# Parafermion zero modes at quantum Hall–superconductor domain walls

Two counterpropagating edges of filling $1/m$ can be gapped by pairing or by backscattering. Where the two kinds of gap alternate along the edge, the $2N$ domain walls bind unitary operators $\alpha_1,\dots,\alpha_{2N}$ that commute with the Hamiltonian and obey

$$\alpha_j^{2m}=1,\qquad \alpha_j\alpha_k=e^{i\pi/m}\,\alpha_k\alpha_j\quad(j<k).\tag{1}$$

Such operators are called parafermion zero modes. At fixed total charge the ground state has degeneracy $(2m)^{N-1}$, so each wall has quantum dimension $\sqrt{2m}$. Tunnelling of charge $e/m$ between two superconducting segments carries a Josephson current of period $4\pi m$.

We derive these statements twice: first from the continuum theory of the edge, then from a solvable lattice model that makes no use of that theory.

## Setting and conventions

Our system is a model of double-layer graphene in a perpendicular magnetic field. Layer R holds electrons at filling $+1/m$ and layer L holds holes at filling $-1/m$, both counted from charge neutrality. The integer $m$ is odd and at least 3, and the worked example has $m=3$.

We assume that each layer forms a Laughlin state with one edge mode and a Hall conductance of magnitude $e^2/(mh)$. The carriers have opposite charges, so the two modes run in opposite directions, and we let $x$ increase along the motion of the R mode. We also assume that the spin and valley labels of the modes allow both interlayer pairing and interlayer backscattering of electrons.

Backscattering makes insulating segments $I_j$ and pairing makes superconducting segments $S_j$. From left to right they come in the order

$$I_0,\ S_1,\ I_1,\ S_2,\ \dots,\ S_N,\ I_N .$$

Wall $2j-1$ is the left end of $S_j$, and wall $2j$ is its right end. The remaining conventions are these:

- The electron has charge $-e$. A "charge" $Q$ is an electron number, so one quasiparticle has $Q=1/m$.
- We write $\omega=e^{i\pi/m}$ and $\omega^{1/2}=e^{i\pi/2m}$.
- Each $S_j$ exchanges Cooper pairs with a reservoir of classical phase $\chi_j$. The phases are zero except in the Josephson steps, where $\delta=\chi_2-\chi_1$.
- A state of energy $E(\delta)$ carries the current $I=(2e/\hbar)\,\partial E/\partial\delta$, which fixes the positive direction of $I$.
- If $2N$ walls have degeneracy $D_N$, the quantum dimension of a wall is $d=\lim_{N\to\infty}D_N^{1/2N}$.

## Route 1: pinned fields of the bosonized edge

### Step 1. Fields and Hamiltonian

The chiral Luttinger theory of the two edges uses fields $\phi_{R}=\varphi+\theta$ and $\phi_L=\varphi-\theta$. Each of $\varphi$ and $\theta$ commutes with itself at different points, and

$$[\varphi(x),\theta(y)]=\frac{i\pi}{m}\,\Theta(x-y),\qquad \rho=\frac{\partial_x\theta}{\pi},\tag{2}$$

where $\Theta$ is the unit step and $\rho$ is the electron density. For a common speed $v$ the free Hamiltonian is

$$H_0=\frac{\hbar m v}{2\pi}\int dx\,\left[(\partial_x\varphi)^2+(\partial_x\theta)^2\right].$$

We use the Baker–Campbell–Hausdorff rules for operators whose commutator is a number:

$$e^Fe^G=e^{[F,G]}e^Ge^F,\qquad e^{F+G}=e^Fe^Ge^{-[F,G]/2}.$$

Equation (2) gives $[\rho(y),e^{i\varphi(x)}]=-\frac1m\,\delta(x-y)\,e^{i\varphi(x)}$, with $\delta(x-y)$ the Dirac function. Hence $e^{i\phi_{R,L}}$ removes one quasiparticle, and $\psi_{R,L}\propto e^{im\phi_{R,L}}$ removes one electron. Exchanging two electron operators gives the factor $e^{\pm i\pi m}=-1$, as fermions require.

Pairing is $\psi_R\psi_L\propto e^{2im\varphi}$ and backscattering is $\psi_L^\dagger\psi_R\propto e^{2im\theta}$. With constant phases absorbed in the origins of the fields, they add

$$H_1=-\int dx\,\left[\Delta(x)\cos(2m\varphi-\chi_j)+M(x)\cos 2m\theta\right].$$

Here $\Delta$ is positive on the $S_j$, $M$ is positive on the $I_j$, and each vanishes elsewhere.

### Step 2. Pinning

We take the strong-coupling limit, in which each field sits at a minimum of its cosine throughout a segment. Then $\varphi=\varphi_j$ on $S_j$ and $\theta=\theta_j$ on $I_j$, and both values are multiples of $\pi/m$. Define

$$P_j=e^{i\varphi_j},\qquad W_j=e^{i\theta_j},\qquad P_j^{2m}=W_j^{2m}=1 .$$

The segment $I_k$ lies to the left of $S_j$ when $k<j$, so (2) gives

$$W_kP_j=\begin{cases}\omega\,P_jW_k,& k<j,\\ P_jW_k,& k\ge j.\end{cases}\tag{3}$$

Since $\omega^{2m}=1$, the powers $P_j^{2m}$ and $W_k^{2m}$ commute with all of these operators. The pinning conditions can therefore be imposed together, although $P_j$ and $W_k$ with $k<j$ have no common eigenstate.

### Step 3. The spectrum of a wall

Model each wall as an uncovered stretch $0<x<\ell$ governed by $H_0$. At wall $2j$ the boundary conditions are $\varphi(0)=\varphi_j$ and $\theta(\ell)=\theta_j$. They are met by

$$\varphi=\varphi_j+\sum_{r\ge0}c_r\sin(k_rx)\;i(b_r-b_r^\dagger),\qquad \theta=\theta_j+\sum_{r\ge0}c_r\cos(k_rx)\,(b_r+b_r^\dagger),$$

where $k_r=(2r+1)\pi/2\ell$ and the $b_r$ are boson operators that commute with the pinned values. This expansion gives

$$[\varphi(x),\theta(y)]=2i\sum_r c_r^2\sin(k_rx)\cos(k_ry).$$

The Fourier series of the step is $\Theta(x-y)=\sum_r(2/\ell k_r)\sin(k_rx)\cos(k_ry)$, so (2) fixes $c_r^2=2/[m(2r+1)]$. Inserting the fields into $H_0$ yields

$$H_{\rm wall}=\sum_r\hbar vk_r\left(b_r^\dagger b_r+\tfrac12\right).\tag{4}$$

At wall $2j-1$, sine and cosine change places and the sum in $\varphi$ changes sign. Its oscillators contribute $-(i\pi/m)\Theta(y-x)$ to the commutator and its pinned values contribute $i\pi/m$, which again reproduces (2) and leads to (4).

The oscillators have the gap $E_{\rm wall}=\pi\hbar v/2\ell$. The pinned values are absent from (4), so every $P_j$ and $W_j$ commutes with the Hamiltonian.

### Step 4. The zero modes

Inside a wall, the quasiparticle operator $e^{i\phi_R}$ is the product of an oscillator factor and the exponential of the two adjacent pinned values. With a short-distance cutoff, the oscillator factor has a nonzero vacuum expectation value. On the ground states, $e^{i\phi_R}$ is therefore proportional to

$$\alpha_{2j-1}=e^{i(\varphi_j+\theta_{j-1})}=\omega^{1/2}P_jW_{j-1},\qquad \alpha_{2j}=e^{i(\varphi_j+\theta_j)}=P_jW_j .\tag{5}$$

These operators commute with the Hamiltonian, and each removes one quasiparticle at its wall.

Because $P_j$ and $W_j$ commute, $\alpha_{2j}^{2m}=1$. For an odd wall, reordering with (3) gives

$$(P_jW_{j-1})^{2m}=\omega^{m(2m-1)}P_j^{2m}W_{j-1}^{2m}=-1 .$$

The prefactor supplies $(\omega^{1/2})^{2m}=-1$, so $\alpha_{2j-1}^{2m}=1$ as well.

In general $\alpha_j$ contains $P_{\lceil j/2\rceil}$ and $W_{\lfloor j/2\rfloor}$. For $j<k$ we have $\lfloor j/2\rfloor<\lceil k/2\rceil$, so moving the $W$ of $\alpha_j$ past the $P$ of $\alpha_k$ gives one factor $\omega$. We also have $\lfloor k/2\rfloor\ge\lceil j/2\rceil$, so the $W$ of $\alpha_k$ commutes with the $P$ of $\alpha_j$. Thus $\alpha_j\alpha_k=\omega\,\alpha_k\alpha_j$, which completes (1).

### Step 5. Counting ground states

The charge on $S_j$ and its two walls is $Q_j=\int\rho\,dx=(\theta_j-\theta_{j-1})/\pi$, a multiple of $1/m$. Pairing conserves it modulo 2, so we label states by

$$C_j=e^{i\pi Q_j}=W_jW_{j-1}^\dagger=\omega^{1/2}\alpha_{2j-1}^\dagger\alpha_{2j}.$$

By (3), $C_jP_j=\omega^{-1}P_jC_j$, while $C_j$ commutes with every other $P_k$. The operator $W_N$ commutes with the whole algebra, and we choose the origin of $\theta$ so that $W_N=1$. Every $W_j$ is then a product of the $C_k^\dagger$, and the algebra consists of $N$ independent pairs $(C_j,P_j)$.

Within each pair, $P_j$ steps $C_j$ through its $2m$ eigenvalues at no cost in energy. The irreducible representation therefore has $(2m)^N$ states. Fixing the total charge modulo 2 fixes $C=C_1\cdots C_N$, so that $N-1$ labels are free and determine the last:

$$D_N=(2m)^{N-1},\qquad d=\lim_{N\to\infty}(2m)^{(N-1)/2N}=\sqrt{2m}.\tag{6}$$

A single $\alpha_j$ changes $C$, whereas the products $\alpha_j^\dagger\alpha_k$ act within a sector of fixed $C$.

### Step 6. The Josephson current

Take $N\ge2$ and let a quasiparticle tunnel between walls 2 and 3 through the bulk of layer R. The tunnelling operator is $e^{-i\phi_R(x_2)}e^{i\phi_R(x_3)}$, with $x_2$ and $x_3$ inside those walls. A phase $\chi_j$ shifts the minima of $\varphi$ by $\chi_j/2m$, so now $e^{i\varphi_j}=e^{i\chi_j/2m}P_j$.

From (3) and (5), $\omega^{1/2}\alpha_2^\dagger\alpha_3=P_1^\dagger P_2$. First-order degenerate perturbation theory then gives

$$H_J=-\frac{E_J}{2}\left(e^{i\delta/2m}\,\omega^{1/2}\alpha_2^\dagger\alpha_3+\text{h.c.}\right),$$

where $0<E_J\ll E_{\rm wall}$ and the phase of the amplitude is absorbed in the origin of $\delta$. Tunnelling through layer L gives the same operator up to a constant phase, because the two factors of $W_1$ cancel there too. It is included in $E_J$.

The operator $P_1^\dagger P_2$ commutes with $H_J$ and with $C$, and its eigenvalues are $\omega^n$ with $n=0,\dots,2m-1$. Each value occurs in every charge sector, since $C_1$ shifts $n$ by one and preserves $C$. The energies and currents are

$$E_n=-E_J\cos\frac{\delta+2\pi n}{2m},\qquad I_n=\frac{eE_J}{m\hbar}\sin\frac{\delta+2\pi n}{2m}.\tag{7}$$

At fixed $n$ the current has period $4\pi m$. The $m$-th power of the tunnelling operator transfers an electron and has period $4\pi$, and the $2m$-th power transfers a pair and has period $2\pi$. The period $4\pi m$ thus belongs to the transfer of $e/m$.

The plot below shows the six energies $E_n$ of (7) for $m$ = 3, in units of $E_J$, as $\delta$ runs through one period $4\pi m=12\pi$. The branches cross without mixing because $H_J$ conserves $n$, so a junction that starts in the lowest state at $\delta=0$ reaches the highest at $6\pi$ and returns only at $12\pi$. Each branch is its neighbour shifted by $2\pi$, so the spectrum as a whole, and with it the lowest energy, repeats after $2\pi$.

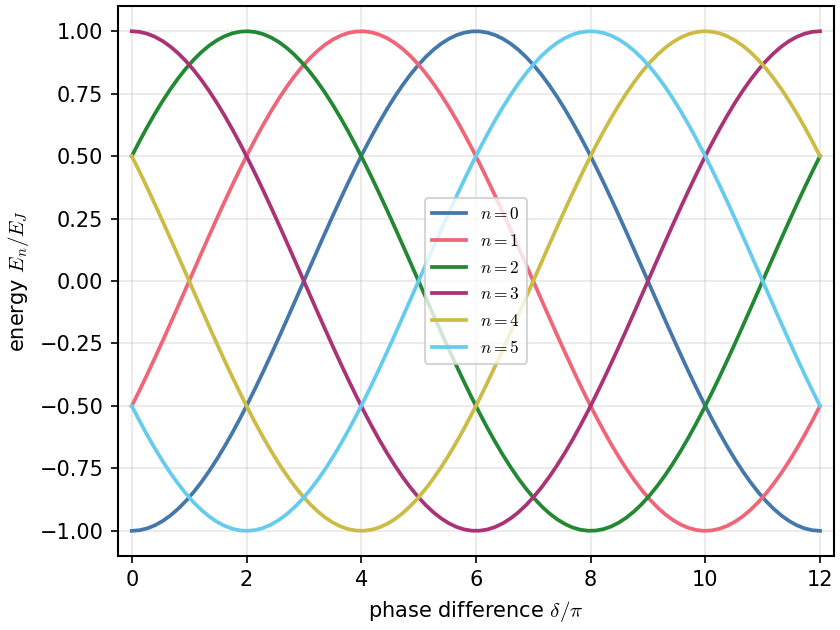

## Route 2: a lattice of fractional charges

### Step 1. The model

By Laughlin's flux argument, threading one flux quantum $h/e$ adiabatically through a gapped layer of Hall conductance $e^2/(mh)$ transfers a charge of magnitude $e/m$. We take this as the smallest unit of charge. Then $2m$ units make a Cooper pair, which the reservoirs can absorb.

Divide the edge into sites $s$, each holding $q_s$ quasiparticles counted modulo $2m$. Define operators that read and lower this number:

$$Z_s|q_s\rangle=\omega^{q_s}|q_s\rangle,\qquad X_s|q_s\rangle=|q_s-1\rangle .$$

Operators on different sites commute, and on one site

$$X_s^{2m}=Z_s^{2m}=1,\qquad X_sZ_s=\omega\,Z_sX_s .\tag{8}$$

The Hamiltonian contains a term that fixes the charge of a site and a term that moves a quasiparticle between neighbours:

$$H=-\frac12\sum_sU_s\left(Z_s+Z_s^\dagger\right)-\frac12\sum_sJ_s\left(X_s^\dagger X_{s+1}+\text{h.c.}\right).\tag{9}$$

It conserves $C=\prod_sZ_s$, the total charge modulo 2.

On insulating sites we set $U_s=U>0$. On links inside a superconducting segment we set $J_s=J>0$. All other couplings are zero, including those on links that touch an insulating site.

### Step 2. Ground states

With these couplings no site carries both a $Z$ term and an $X$ term, so all terms of (9) commute and can be minimized together.

An insulating site has the unique ground state $q_s=0$. In a superconducting segment, each link requires $X_s^\dagger X_{s+1}=1$. All its sites then share one eigenvalue $X_s=\omega^p$, which leaves $2m$ states $|p\rangle$ whatever the length of the segment. Changing a site or link eigenvalue from 1 to $\omega^{\pm1}$ is the cheapest excitation, so the gap is

$$E_{\rm lat}=\min(U,J)\left[1-\cos(\pi/m)\right].$$

By (8), the product of the $Z_s$ over a segment sends $|p\rangle$ to $|p+1\rangle$. A cyclic shift of $2m$ states has each $2m$-th root of unity as an eigenvalue once, so a segment has one ground state for each charge $0,1/m,\dots,2-1/m$.

The $N$ segments have $(2m)^N$ ground states, divided equally among the $2m$ values of $C$. One charge sector contains $(2m)^{N-1}$ of them. Each added pair of walls multiplies this number by $2m$, so $d=\sqrt{2m}$, in agreement with (6).

### Step 3. String operators

Attach two operators to each site by the Fradkin–Kadanoff transformation:

$$\gamma_{2s-1}=\omega^{1/2}X_s\prod_{u\ge s}Z_u^\dagger,\qquad \gamma_{2s}=X_s\prod_{u>s}Z_u^\dagger .$$

Equation (8) implies $Z_s^\dagger X_s=\omega X_sZ_s^\dagger$. For $\mu<\nu$, the string of $\gamma_\mu$ covers the site on which $\gamma_\nu$ has its $X$, while the string of $\gamma_\nu$ misses the site on which $\gamma_\mu$ has its $X$. An exchange therefore gives a single factor $\omega$.

The factors in $\gamma_{2s}$ commute, so its $2m$-th power is 1. In $\gamma_{2s-1}$, the sign $(X_sZ_s^\dagger)^{2m}=\omega^{m(2m-1)}=-1$ cancels the sign $(\omega^{1/2})^{2m}=-1$. Hence

$$\gamma_\mu^{2m}=1,\qquad \gamma_\mu\gamma_\nu=\omega\,\gamma_\nu\gamma_\mu\quad(\mu<\nu).\tag{10}$$

The strings cancel in products of neighbours:

$$\omega^{1/2}\gamma_{2s-1}^\dagger\gamma_{2s}=Z_s,\qquad \omega^{1/2}\gamma_{2s}^\dagger\gamma_{2s+1}=X_s^\dagger X_{s+1}.$$

The $U$ terms of (9) thus couple the two operators of one site, and the $J$ terms couple operators on adjacent sites.

### Step 4. The operators left over

Let $S_j$ run from site $s_j$ to site $s_j'$. Its links couple all its $\gamma$ operators except the first and the last, which we call

$$\alpha_{2j-1}=\gamma_{2s_j-1},\qquad \alpha_{2j}=\gamma_{2s_j'} .$$

Neither appears in $H$. By (10), $\gamma_\lambda$ commutes with $\gamma_\mu^\dagger\gamma_{\mu+1}$ when $\lambda$ differs from $\mu$ and $\mu+1$, because the two exchange phases cancel. Each $\alpha_j$ therefore commutes with the full lattice Hamiltonian. As an ordered subset of the $\gamma_\mu$, the $\alpha_j$ inherit (10), and this is (1).

Each $\alpha_j$ is bound to its wall in the following sense. A charge-conserving operator wholly to the left of its site shares no site with it. One wholly to the right commutes with the string, which measures the charge there. Both kinds commute with $\alpha_j$.

### Step 5. Stability

Consider a perturbation that conserves $C$ and acts on a run of consecutive sites shorter than every segment. It touches at most one superconducting segment and leaves part of that segment uncovered. Expand it in products of powers of $X_s$ and $Z_s$, each of which conserves $C$.

A product has no matrix element between ground states if it changes $q_s$ on an insulating site. The same holds if it changes $p$ on a superconducting site, since the uncovered sites keep the old value.

In the remaining products, the $Z_s$ act on insulating sites and give 1. The powers of $X_s$ add up to a multiple of $2m$ by charge conservation, so they also give 1. The perturbation projects to a multiple of the identity and leaves the degeneracy intact at first order.

### Step 6. The Josephson current

At reservoir phase $\chi$, removing a Cooper pair multiplies a state by $e^{i\chi}$. The operator that removes one quasiparticle is then $e^{i\chi/2m}X_s$, whose $2m$-th power is this factor.

Shrink $I_1$ to a single site $s$, give it the phase $\chi_1$, and connect it to both neighbours by weak links of strength $t$:

$$H_t=-\frac t2\left(X_{s-1}^\dagger X_s+e^{i\delta/2m}X_s^\dagger X_{s+1}+\text{h.c.}\right).$$

The operators $X_{s\pm1}$ commute with $H+H_t$, so we replace them by eigenvalues $\xi_\pm$ and define $n$ by $\xi_-^*\xi_+=\omega^n$. What remains is a problem on one site:

$$H_s=-\frac U2\left(Z_s+Z_s^\dagger\right)-\frac t2\left(AX_s+A^*X_s^\dagger\right),\qquad A=\xi_-^*+e^{-i\delta/2m}\xi_+^* .\tag{11}$$

The hopping connects $q_s=0$ to $q_s=\pm1$, which are distinct states because $2m>2$. Each lies higher by $\epsilon=U[1-\cos(\pi/m)]$ and is reached with an amplitude of magnitude $t|A|/2$. Since $|A|^2=2+2\cos[(\delta+2\pi n)/2m]$, second-order perturbation theory for $t\ll\epsilon$ gives

$$E_n=-U-\frac{t^2|A|^2}{2\epsilon}=-U-\frac{t^2}{\epsilon}-\frac{t^2}{\epsilon}\cos\frac{\delta+2\pi n}{2m}.\tag{12}$$

Up to a constant this is (7), with $E_J=t^2/\epsilon$. The matrix (11) returns to itself under $\delta\to\delta+4\pi m$, so this periodicity holds at every order in $t$. Equation (12) shows that for weak links there is no shorter period.

## The model at fillings +1/3 and −1/3

For $m=3$ the algebra is $\alpha_j^6=1$ with exchange factor $e^{i\pi/3}$, and the quantum dimension is 2.45. At fixed total charge, four, six and eight walls have 6, 36 and 216 ground states. The Josephson period is $12\pi$.

The energy scales below rest on assumed parameters and belong to the model. An assumed edge speed of 10⁵ m/s and an assumed wall width of 100 nm give $E_{\rm wall}$ = 1.03 meV. Assumed lattice couplings $U=J$ = 1 meV give $E_{\rm lat}=\epsilon$ = 0.500 meV.

With an assumed link strength $t$ = 0.05 meV, (12) gives $E_J$ = 0.00500 meV, less than a hundredth of $E_{\rm wall}$. The current amplitude $eE_J/3\hbar$ is 0.406 nA. Diagonalizing the $6\times6$ matrix (11) at $\delta=0$ puts the branches $n=0$ and $n=3$ a distance 0.00984 meV apart, against the second-order value $2E_J$ = 0.0100 meV.

A bias $V$ advances the phase at the rate $\dot\delta=(2e/\hbar)\,V$, so at fixed $n$ the current oscillates at $f=\dot\delta/4\pi m=eV/mh$. For $V$ = 0.01 mV this is 0.806 GHz, one sixth of the pair frequency $(2e/h)\,V$ = 4.84 GHz. At this bias $\hbar\dot\delta$ is less than a tenth of both gaps.

## What each route assumes

**Both routes** assume gapped Laughlin states in the two layers, zero temperature, and pair reservoirs with classical phases and no charging energy. The count $(2m)^{N-1}$ requires a fixed total charge modulo 2. Without that condition there are $(2m)^N$ states.

Both also require that $\delta$ change slowly on the scale of the gap and that $n$ be conserved during the sweep. Equation (7) gives $E_n(\delta+2\pi)=E_{n+1}(\delta)$, so the spectrum as a whole has period $2\pi$. A junction that relaxes to its lowest branch at each phase therefore carries a current of period $2\pi$.

**Route 1** assumes in addition:

- The edges are chiral Luttinger liquids with the commutator (2), equal speeds and no coupling besides $H_1$.
- The fields are pinned, with no tunnelling between minima of the cosines. Pinning is a premise of this route and is not derived from the sizes of $\Delta$ and $M$.
- Each wall is an uncovered stretch with sharp boundary conditions.
- The ground states carry no label beyond the algebra of the $P_j$ and $W_j$.
- Quasiparticle tunnelling is treated at first order, with $E_J$ a free parameter.

In this route the exchange factor $\omega$ comes from the commutator of the edge fields.

**Route 2** assumes in addition:

- The smallest charge is $e/m$, and every site counts it modulo $2m$.
- The two kinds of segment are represented by the two commuting limits of (9). This representation is a premise and is not derived from an edge Hamiltonian.
- Perturbations covered by the stability argument conserve $C$, are shorter than every segment and are treated at first order.
- The junction is one insulating site with weak links, and $E_J$ is evaluated at second order in $t$.

This route takes no exchange statistics as input. Its factor $\omega$ comes from counting charge modulo $2m$.

On the ground states the two descriptions match term by term. Any $X_s$ in $S_j$ acts as $P_j$, the product of the $Z_s$ over $S_j$ acts as $C_j$, and $Z_s=1$ on insulating sites. Since $W_j=\prod_{k>j}C_k^\dagger$, these substitutions turn the leftover lattice operators into the continuum zero modes (5).